# Why does the standard deviation on my u-chart stop shrinking when I inspect more area?

**Question.** I chart bridging defects (shorts between neighbouring lines) in Cu damascene wiring, one point per lot. Each point is the defect count divided by the inspected area $A$. I assume a mean density of 0.2 cm⁻² and gamma-distributed lot densities with shape $a=1$. I expected the control limits to close in on the mean as $A$ grows, but I am told that the standard deviation can't fall below $u/\sqrt a$. Is there a model small enough to show why, without gamma integrals?

---

**Answer.** Two kinds of lot are enough. Let half the lots have no bridging defects on average and the other half have twice the mean density. For $a=1$ this model has exactly the same variance as yours at every area, and therefore the same floor.

## Premises

- Lot densities $D$ are independent draws from one fixed distribution with mean $u$.
- All of the area $A$ behind one point belongs to one lot and shares its $D$.
- Given $D$, the count $N$ is Poisson with mean $DA$.
- The parameters $u$ and $a$ are known. Control limits stand at three standard deviations from $u$, and a negative lower limit is set to zero.

## The two-level model

A single density level has no lot-to-lot variance, so two is the smallest number that can work. Take $D=u(1+s)$ or $D=u(1-s)$, each with probability 1/2. The variance of $D$ is $u^2s^2$, and matching it to the gamma value $u^2/a$ gives $s=1/\sqrt a$. For $a=1$ the levels are

$$D=0\quad\text{or}\quad D=2u .$$

Write $m=uA$ for the mean count. A lot of the first kind gives $N=0$, and a lot of the second kind gives a Poisson count with mean $2m$. Hence

$$P(N=n)=\tfrac12\,\delta_{n0}+\tfrac12\,e^{-2m}\frac{(2m)^n}{n!}.$$

A Poisson variable with mean $\lambda$ has $E[N^2]=\lambda+\lambda^2$. Averaging over the two kinds of lot gives

$$E[N]=\tfrac12(2m)=m,\qquad E[N^2]=\tfrac12(2m+4m^2)=m+2m^2,$$

so $\operatorname{Var}N=m+m^2$. Dividing by $A^2$,

$$\sigma^2=\operatorname{Var}\frac NA=\frac uA+u^2 .$$

The first term is counting noise, which more area removes. The second is the spread between the levels $0$ and $2u$. More area tells you more precisely which kind of lot you have, but it doesn't bring the two kinds together. Thus $\sigma>u$ at every finite area, and $\sigma\to u$ as $A\to\infty$.

## Numbers

Here are three inspected areas per lot, with all densities in cm⁻². "Poisson" means that the lot term has been left out.

| $A$ (cm²) | Poisson $\sqrt{u/A}$ | full $\sigma$ | Poisson upper limit | full upper limit |
|---|---|---|---|---|
| 25 | 0.08944 | 0.2191 | 0.4683 | 0.8573 |
| 250 | 0.02828 | 0.2020 | 0.2849 | 0.8060 |
| 2500 | 0.008944 | 0.2002 | 0.2268 | 0.8006 |

From the first row to the last, the Poisson standard deviation falls by 90 percent and the full one by 8.62 percent. The floor under $\sigma$ is 0.200 cm⁻², and the floor under the upper limit is $4u=$ 0.800 cm⁻².

The two variance terms are equal at $A=1/u=$ 5 cm². Beyond that area the lot term is the larger one.

The inspected area per lot $A$ is varied in the plot, on logarithmic axes, with $u=$ 0.2 cm⁻² and $a=1$ held fixed. The Poisson standard deviation keeps falling and crosses the floor $u/\sqrt a$ at the area where the two variance terms are equal. The full $\sigma$ levels off towards that floor from above.

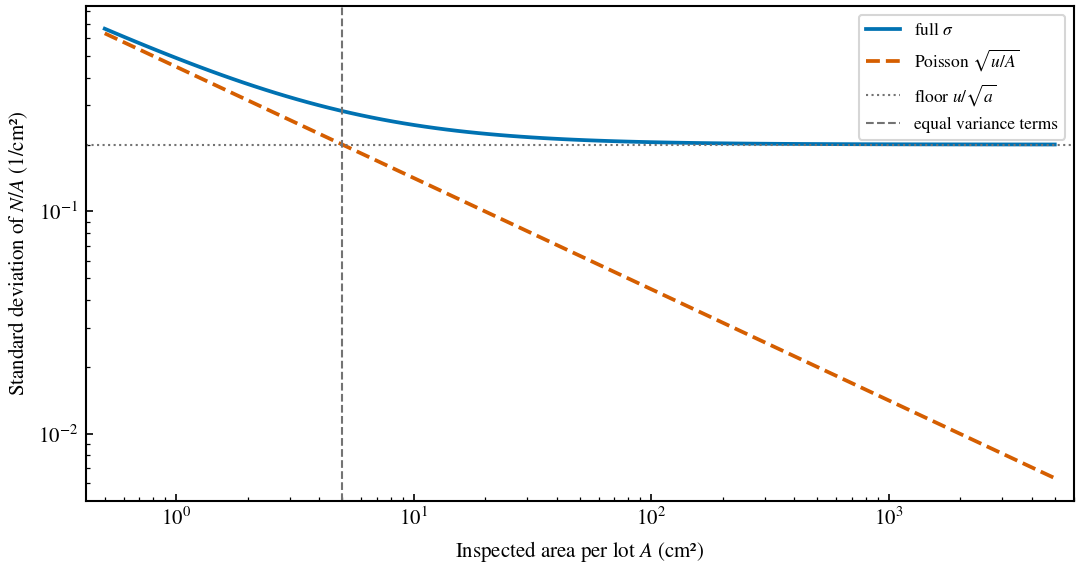

## The general statement

For any density distribution with finite variance, the Poisson premise gives $E[N^2\mid D]=DA+D^2A^2$. Average over $D$, divide by $A^2$ and subtract $u^2$:

$$\operatorname{Var}\frac NA=\frac uA+\operatorname{Var}D .$$

The gamma density with mean $u$ and shape $a$ is

$$f(x)=\frac{(a/u)^a}{\Gamma(a)}\,x^{a-1}e^{-ax/u},\qquad x>0 .$$

Its second moment is $u^2(1+1/a)$, so $\operatorname{Var}D=u^2/a$ and

$$\boxed{\;\sigma=\sqrt{\frac uA+\frac{u^2}{a}}>\frac{u}{\sqrt a}\;}$$

The upper control limit therefore stays above $u(1+3/\sqrt a)$. At $a=1$ the lower limit $u-3\sigma$ is negative at every area, so it is set to zero and no point can fall below it.

The equal-weight two-level model reproduces this $\sigma$ for every $a\ge1$. For $a<1$ its lower level $u(1-1/\sqrt a)$ would be negative. Your case, $a=1$, sits right at the edge, where the lower level is zero.

## What the small model does not copy

Equal variances don't imply equal alarm rates. For $a=1$ the gamma density is exponential, and averaging the Poisson probabilities over it gives a geometric distribution:

$$P(N=n)=\frac{m^n}{(1+m)^{n+1}},\qquad P(N\ge k)=\left(\frac{m}{1+m}\right)^k .$$

The mean-square difference between $N/A$ and $D$ is $u/A$, so for large area each point settles on its own lot's density. The Poisson upper limit then tends to $u$ and the full one to $4u$. The probability of a point above the limit tends to:

| Upper limit | two-level | gamma, $a=1$ |
|---|---|---|
| Poisson, tends to $u$ | 1/2 | $e^{-1}=$ 0.368 |
| full, tends to $4u$ | 0 | $e^{-4}=$ 0.0183 |

At 2500 cm² the geometric formula gives 0.321 for the Poisson limit and 0.0183 for the full limit.

The Poisson lower limit also tends to $u$. Since neither model has lots with $D$ exactly equal to $u$, the fraction of lots outside the two Poisson limits tends to 1 in both, although the process never changes. The full limits cure that. They still leave the exponential tail above $4u$, which the two-level model lacks.

## What does lower the floor

The floor belongs to area taken from *one* lot. Spread the same total area equally over $k$ independent lots and plot the pooled density. Each lot contributes a density with variance $u/(A/k)+u^2/a$, and averaging $k$ of them divides this by $k$:

$$\operatorname{Var}\frac NA=\frac uA+\frac{u^2}{ka}.$$

The floor drops to $u/\sqrt{ka}$. In the two-level model with $a=1$ and $k=2$, the average of the two lots' densities $D$ is $0$, $u$ or $2u$ with probabilities 1/4, 1/2 and 1/4. Its variance is $u^2/2$, which is the lot term $u^2/(ka)$ of the formula. More area per lot reduces the counting noise, while more lots per point reduce both terms of the single-lot variance when the area per lot is held fixed.